# Best allocation of capacitors in a thickness series for the effective work function

## Statement

Metal-gate capacitors on a bevelled oxide have equivalent oxide thicknesses (EOT) $x_i$ in the range $0<x_1\le x_i\le x_2$, with $x_1<x_2$. Their flat-band voltages, gate relative to substrate, follow

$$V_i=A+Bx_i+e_i,\qquad A=\frac{\Phi_{\rm eff}-\Phi_s}{q},\qquad B=-\frac{Q}{\varepsilon_{\rm SiO_2}} .$$

Here $\Phi_{\rm eff}$ is the effective work function of the gate, $\Phi_s$ the known work function of the substrate, $q>0$ the elementary charge, and $Q$ the charge per area at the substrate–oxide interface. These quantities are the same at every site, and the oxide contains no other charge that shifts $V_i$ with thickness. The thicknesses are known without error. The errors $e_i$ are independent, with mean zero and standard deviation $\sigma$.

For $N$ capacitors, every linear unbiased estimate $\hat A$ of the intercept obeys

$$\boxed{\;\mathrm{SE}(\hat A)\ \ge\ \frac{\sigma}{\sqrt N}\,\frac{x_1+x_2}{x_2-x_1}\;}$$

Equality is reached if and only if all capacitors sit at the two end points, with

$$\frac{n_1}{n_2}=\frac{x_2}{x_1},\qquad n_1+n_2=N,$$

and $\hat A$ is the intercept of the least-squares line. The thin end receives the larger share. The standard error of $\Phi_{\rm eff}$ is $q\,\mathrm{SE}(\hat A)$.

## Smallest model: nine capacitors

Let the end points be 1 nm and 8 nm. Equality requires $n_1=8n_2$, so the smallest number of capacitors that reaches the bound is nine: eight thin and one thick. The least-squares line passes through the mean $\bar V_1$ of the thin group and the single thick reading $V_9$. Extrapolation to $x=0$ gives

$$\hat A=\frac{8\bar V_1-V_9}{7}=\frac{V_1+\dots+V_8-V_9}{7}.$$

All nine readings enter with weights of equal magnitude. Their variances add, so

$$\mathrm{Var}(\hat A)=\frac{9}{49}\,\sigma^2,\qquad \mathrm{SE}(\hat A)=\frac{3}{7}\,\sigma .$$

The general formula gives the same value, $\frac{\sigma}{3}\cdot\frac{9}{7}=\frac37\sigma$. For an assumed noise of $\sigma=$ 10 mV this is 4.29 mV. Moving one capacitor from the thin end to the thick end, a split of 7 to 2, raises it to 4.44 mV.

## Proof

Write $\hat A=\sum_i w_iV_i$. It is unbiased for all $A$ and $B$ exactly when

$$\sum_i w_i=1,\qquad \sum_i w_ix_i=0,$$

and its variance is $\sigma^2\sum_i w_i^2$. Define

$$g(x)=1-\frac{2x}{x_1+x_2},\qquad \rho=\frac{x_2-x_1}{x_1+x_2}.$$

The function $g$ falls linearly from $\rho$ at $x_1$ to $-\rho$ at $x_2$, so $|g|\le\rho$ on the whole range. The two constraints and the Cauchy–Schwarz inequality give

$$1=\sum_i w_i\,g(x_i)\le\rho\sum_i|w_i|\le\rho\sqrt{N\sum_i w_i^2}.$$

Hence $\sigma^2\sum_i w_i^2\ge\sigma^2/(N\rho^2)$, which is the bound.

Equality in the last step requires all $|w_i|$ to be equal. Equality in the step before it then requires $|g(x_i)|=\rho$ at every site, with $w_i$ of the same sign as $g(x_i)$. All sites therefore lie at the end points, with weight $+w$ at $x_1$ and $-w$ at $x_2$. The constraint $\sum_i w_ix_i=0$ becomes $n_1x_1=n_2x_2$, the stated ratio.

Conversely, for any end-point split the least-squares line joins the two group means, so

$$\hat A=\frac{x_2\bar V_1-x_1\bar V_2}{x_2-x_1},\qquad \mathrm{Var}(\hat A)=\frac{\sigma^2}{(x_2-x_1)^2}\left(\frac{x_2^2}{n_1}+\frac{x_1^2}{n_2}\right).$$

The bracket can be rewritten as

$$\frac{x_2^2}{n_1}+\frac{x_1^2}{n_2}=\frac{(x_1+x_2)^2}{N}+\frac{(n_2x_2-n_1x_1)^2}{n_1n_2N}.$$

The last term vanishes for $n_1x_1=n_2x_2$, and the bound is attained. $\blacksquare$

## The wafer with one hundred sites

For $N=$ 100 and the same end points, the ratio rule asks for $n_1=$ 88.9 thin capacitors, which is not an integer. The variance is a convex function of $n_1$, so the best integer split is one of the two neighbours. Comparing them selects 89 thin and 11 thick capacitors. Its standard error exceeds the bound by a fraction of 6.3 × 10⁻⁶.

For sites equally spaced in thickness, including both end points, the least-squares intercept has

$$\mathrm{Var}(\hat A)=\sigma^2\left[\frac1N+\frac{3(N-1)(x_1+x_2)^2}{N(N+1)(x_2-x_1)^2}\right].$$

With the same assumed $\sigma$, the designs compare as follows.

| Design | SE of intercept (mV) |
|---|---|
| General bound | 1.29 |
| Best integer end-point split | 1.29 |
| Equal end-point split | 1.63 |
| Equally spaced thicknesses | 2.42 |

Since the variance at a fixed split fraction scales as $1/N$, the equal split needs 1.60 times as many capacitors to reach the bound for 100 sites.

The standard error of the intercept is plotted against the number $n_1$ of thin capacitors, for $N=$ 100 sites split between end points at 1 nm and 8 nm, with $\sigma=$ 10 mV. The curve comes down to the general bound near $n_1=$ 89 and rises on both sides, steeply when very few thick capacitors remain. Over a wide range of splits, including the equal one, it stays below the level of the equally spaced design.

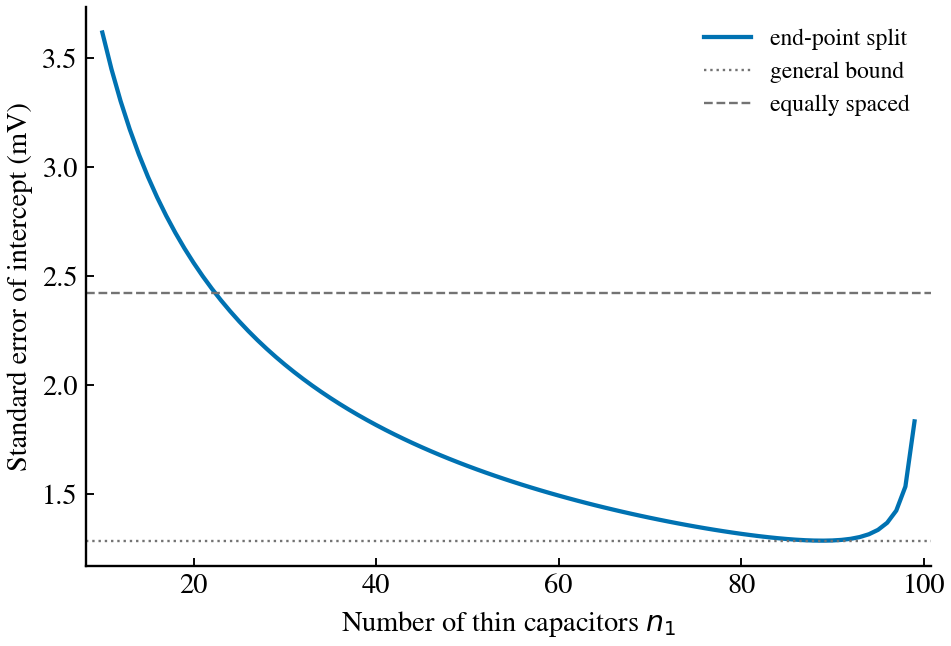

